# Which surface does a twin show?

**Student:** A regrown layer has a surface parallel to the wafer. A twin inside it is cut by that same surface. I don't see how the twin can have a different surface orientation.

**Lecturer:** The surface stays where it is in space, and the crystal axes beneath it change. Miller indices describe the surface in the axes of the crystal it cuts, so the twin gets its own indices. We need a rule that finds them.

The conventions are these. The crystal is silicon in the diamond structure, with cubic axes. The normal of $(hkl)$ has components $h,k,l$ along the cube axes, and common factors are removed. The family $\{hkl\}$ contains all permutations and sign changes of the indices. The untwinned crystal is the matrix. A first-order twin is the matrix crystal reflected once in one of its own $\{111\}$ planes.

## Problem 1: the reflection rule

*A layer has surface normal $n$ in matrix axes. A twin forms by reflection in the plane with normal $m=(\pm1,\pm1,\pm1)$. Find the surface normal in the axes of the twin.*

**Lecturer:** Start with the reflection of any vector $n$. Its component along $m$ is $t\,m$, where $t$ makes $n-tm$ perpendicular to $m$:

$$ (n-tm)\cdot m=0 \quad\Rightarrow\quad t=\frac{n\cdot m}{m\cdot m}=\frac{n\cdot m}{3}. $$

A reflection reverses this component and keeps the rest, so it subtracts $tm$ twice:

$$ Sn=n-\tfrac23\,(n\cdot m)\,m . $$

**Student:** That reflects the surface normal. You said that the surface stays put and the crystal is reflected.

**Lecturer:** Then reflect the crystal. Its unit axes $e_i$ become $Se_i=e_i-\tfrac23 m_i m$. The fixed normal $n$ has these components along the new axes:

$$ n\cdot(Se_i)=n_i-\tfrac23\,(n\cdot m)\,m_i=(Sn)_i . $$

They are the components of $Sn$ in the old axes. Reflecting the normal and keeping the crystal therefore gives the same indices as reflecting the crystal and keeping the normal.

**Student:** Reflected axes are left-handed. Suppose I describe the twin as a half-turn about $m$ instead.

**Lecturer:** A half-turn keeps the component along $m$ and reverses the rest, so it sends $n$ to $2tm-n=-Sn$. It is the reflection followed by an inversion. The diamond structure is mapped onto itself by inversion about the midpoint of a bond, so both operations produce the same crystal up to a translation. The indices differ by an overall sign, and the family $\{hkl\}$ contains both signs.

To get whole numbers, multiply by 3:

$$ N=3n-2s\,m,\qquad s=n\cdot m . $$

Any common factor of $N$ is then removed. Two properties follow. Replacing $m$ by $-m$ changes nothing, so there are four cases to examine, one for each $\{111\}$ plane. And a reflection preserves length, so $N\cdot N=9\,n\cdot n$, which checks each result.

## Problem 2: a (001) layer

*Find the surface orientations of all first-order twins in a (001) layer.*

**Lecturer:** Here $n=(0,0,1)$, and $s$ is the third component of $m$.

| $m$ | $s$ | $N=3n-2sm$ |
|---|---|---|
| $(1,1,1)$ | $1$ | $(-2,-2,1)$ |
| $(-1,1,1)$ | $1$ | $(2,-2,1)$ |
| $(1,-1,1)$ | $1$ | $(-2,2,1)$ |
| $(1,1,-1)$ | $-1$ | $(2,2,1)$ |

All four belong to $\{221\}$. The length check gives $4+4+1=9$, as required for $n\cdot n=1$.

**Student:** If all four are $\{221\}$, they could be one and the same twin.

**Lecturer:** Compare their cube axes. The twin's third axis lies along $Se_3$, and for $n=e_3$ that is $N/3$ in matrix axes. The four vectors in the table lie along four different lines. Suppose two of the twins were the same crystal. Then the third axis of one would be a cube axis of the other, and the two lines would be parallel or perpendicular. The scalar product of the first two rows is $-4+4+1=1$, which is neither $\pm9$ nor $0$. The other pairs give $1$ or $-7$, which are also neither $\pm9$ nor $0$. The four twins are distinct crystals whose surfaces belong to one family.

## Problem 3: a (110) layer

*Do the same for a (110) layer.*

**Lecturer:** Now $n=(1,1,0)$, and $s$ is the sum of the first two components of $m$.

| $m$ | $s$ | $N=3n-2sm$ | family |
|---|---|---|---|
| $(1,1,1)$ | $2$ | $(-1,-1,-4)$ | $\{411\}$ |
| $(1,1,-1)$ | $2$ | $(-1,-1,4)$ | $\{411\}$ |
| $(-1,1,1)$ | $0$ | $(3,3,0)$ | $\{110\}$ |
| $(1,-1,1)$ | $0$ | $(3,3,0)$ | $\{110\}$ |

The length check gives $1+1+16=18=9\cdot2$ for the first pair and $9+9=18$ for the second.

**Student:** The last two rows return the original surface. So nothing was twinned there.

**Lecturer:** The surface normal is unchanged, and the crystal is not. With $s=0$ the normal lies in the twin plane, so the twin plane stands perpendicular to the surface. Take the matrix axis $[001]$, which lies in the surface, and reflect it with $m=(-1,1,1)$:

$$ S(0,0,1)=\tfrac13(2,-2,1). $$

This vector is perpendicular to $(1,1,0)$, so it still lies in the surface. It makes an angle $\arccos\tfrac13=$ 70.53° with the old axis. The twin is turned within the surface plane, and its surface indices don't show it.

## Problem 4: a (111) layer

*Do the same for a (111) layer, and separate the twin plane parallel to the surface from the inclined ones.*

**Student:** By symmetry I expect one answer here, since the surface is itself a $\{111\}$ plane.

**Lecturer:** The surface singles out one of the four planes, so expect two answers. With $n=(1,1,1)$, $s$ is the sum of the components of $m$.

| $m$ | $s$ | $N=3n-2sm$ | family |
|---|---|---|---|
| $(1,1,1)$, parallel | $3$ | $(-3,-3,-3)$ | $\{111\}$ |
| $(-1,1,1)$, inclined | $1$ | $(5,1,1)$ | $\{511\}$ |
| $(1,-1,1)$, inclined | $1$ | $(1,5,1)$ | $\{511\}$ |
| $(1,1,-1)$, inclined | $1$ | $(1,1,5)$ | $\{511\}$ |

The length check gives $25+1+1=27=9\cdot3$. The inclined planes meet the surface at $\arccos\tfrac13$, because $s=1$ and both normals have length $\sqrt3$.

**Student:** And the parallel twin? It has a $\{111\}$ surface, like the matrix.

**Lecturer:** Test it on another matrix plane normal. Reflecting $(-1,1,1)$ in the surface plane gives

$$ (-1,1,1)-\tfrac23(1,1,1)=\tfrac13(-5,1,1), $$

which isn't the normal of a $\{111\}$ plane of the matrix. The parallel twin is a different crystal with the same surface family.

The results for the three layers are now complete:

| layer | twin surfaces |
|---|---|
| (001) | four twins with $\{221\}$ |
| (110) | two with $\{411\}$, two with $\{110\}$ |
| (111) | three with $\{511\}$, one with $\{111\}$ |

## Problem 5: telling the twins apart in a (111) layer

*Find the tilts of the $\{111\}$ planes against the surface in the matrix and in each kind of twin. Then decide whether a diffraction scan along the surface normal separates a $\{511\}$ twin from the matrix.*

**Lecturer:** In the twin's own axes the surface normal is $(5,1,1)$, with length $\sqrt{27}$. Its scalar products with the four $\{111\}$ normals, divided by $\sqrt{27}\sqrt3=9$, give the cosines of the tilts. The sign is dropped, since a plane has no preferred side.

| plane in twin axes | cosine | tilt |
|---|---|---|
| $(111)$ | $7/9$ | 38.94° |
| $(1\bar11)$ and $(11\bar1)$ | $5/9$ | 56.25° |
| $(\bar111)$, the twin plane | $1/3$ | 70.53° |

In the matrix one $\{111\}$ plane has zero tilt and three have cosine $1/3$. The parallel twin has the same tilts, because it is the matrix turned by a half-turn about the surface normal. Among the matrix and its first-order twins, the cosines $7/9$ and $5/9$ therefore identify inclined twins.

**Student:** A scan along the surface normal should do it with less work. The twin has $\{511\}$ planes there, and the matrix has $\{111\}$ planes.

**Lecturer:** Compare the spacings. For a cubic lattice parameter $a$, planes with indices $hkl$ have spacing $a/\sqrt{h^2+k^2+l^2}$. The matrix gives the reflection 333 along the normal, and the twin gives 511. Since

$$ 3^2+3^2+3^2=5^2+1^2+1^2, $$

both have the same spacing and, at one wavelength, the same Bragg angle. This is the length check from Problem 1 with $N=3n-2sm$. The angle of that peak doesn't separate them.

**Student:** Then the scan is useless.

**Lecturer:** Look at the matrix reflection 111. At that point of the scan the twin would need indices $\tfrac13(5,1,1)$. They aren't integers, so by the Laue condition the twin doesn't contribute in single scattering. The matrix contributes to both peaks, and the inclined twin contributes to the 333 position alone of these two. Take single scattering without extinction or absorption, so that the integrated intensity of a reflection is proportional to the volume of the crystal that produces it. Converting part of the matrix into inclined twins then lowers the integrated intensity of the 111 peak in proportion to the lost matrix volume, while the twin adds its own intensity at the 333 position. The parallel twin has integer indices at both positions and can't be found this way.

## Problem 6: a (111) layer regrown at 600 °C

*An amorphous silicon layer of thickness 120 nm regrows at 600 °C on a (111) crystal. After 30 nm of growth, part of the front continues as an inclined first-order twin. State the possible twin surfaces, and find in a ledge model how far the twin runs ahead of the matrix.*

**Student:** Everything so far was geometry at no particular temperature. The lattice expands on heating, so the indices might shift.

**Lecturer:** Free thermal expansion of a cubic crystal is the same in every direction. It multiplies all lattice vectors by one factor and leaves every angle unchanged. Take the crystal and the regrown layer as free of stress at one temperature. The reflection rule then holds at 600 °C as it stands: the inclined twins have $\{511\}$ surfaces, and the parallel twin has a $\{111\}$ surface.

**Student:** Then the temperature enters through the growth speeds.

**Lecturer:** Yes, and for those we need a model. Its premises are:

- The front between amorphous and crystalline silicon stays parallel to the surface within each wide column, and the column edges have no influence.
- A tilted front consists of terraces of the nearest $\{111\}$ plane, separated by ledges. The ledges run along the terraces at an assumed speed $u=$ 0.8 nm/s at this temperature.
- The matrix front is a $\{111\}$ plane with zero tilt. It has no ledges due to tilt and advances by forming new ones, at an assumed speed $w=$ 0.05 nm/s.

**Student:** A ledge runs sideways. I need the speed along the surface normal.

**Lecturer:** Put the terraces horizontal, with $x$ pointing along the ledge motion and $z$ into the amorphous side. A front tilted by $\theta$ is $z=-x\tan\theta$ at the start. After a time $\tau$ it is $z=-(x-u\tau)\tan\theta$, which is higher by $u\tau\tan\theta$. The perpendicular distance between the two parallel fronts is this height times $\cos\theta$. The normal speed is therefore

$$ v=u\sin\theta . $$

Problem 5 supplies $\theta$. The nearest $\{111\}$ plane to the twin's surface has the largest cosine, $7/9$, so

$$ \sin\theta=\sqrt{1-\tfrac{49}{81}}=\frac{4\sqrt2}{9},\qquad v=\frac{4\sqrt2}{9}\,u . $$

This gives $v=$ 0.503 nm/s, which is larger than $w$.

**Student:** So the twin wins. By how much?

**Lecturer:** Let $D$ be the thickness left when the twin starts, here 90 nm. The twin column reaches the surface after

$$ \tau=\frac{D}{v}=\text{179 s}. $$

During that time the matrix front advances by $w\tau$. The amorphous thickness still above the matrix is

$$ D-w\tau=D\left(1-\frac{w}{v}\right)=\text{81.1 nm}. $$

The matrix alone would need 1800 s to grow through $D$.

The amorphous thickness above the twin falls to zero, while most of it is still left above the matrix. Both lines start at $D=$ 90 nm and are drawn against the time since the twin started, for the assumed speeds $u=$ 0.8 nm/s and $w=$ 0.05 nm/s. The vertical distance between them is the twin's lead, which grows steadily to 81.1 nm when the twin reaches the surface.

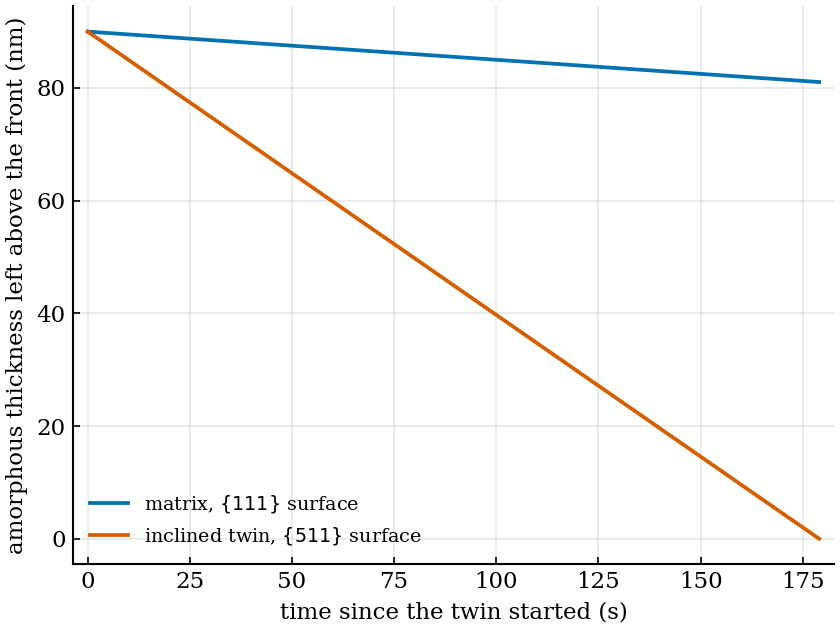

**Student:** Would a parallel twin gain the same lead?

**Lecturer:** No. Its surface is $\{111\}$ with zero tilt, so $u\sin\theta=0$. If the amorphous side is isotropic, a half-turn about the normal leaves the growth conditions unchanged, and the parallel twin advances at the matrix speed $w$. In this model the gain in speed comes from the change of surface from $\{111\}$ to $\{511\}$, and the three inclined twins share it equally. The speeds, times and lead belong to the model with its assumed $u$ and $w$. The surface families follow from the reflection alone.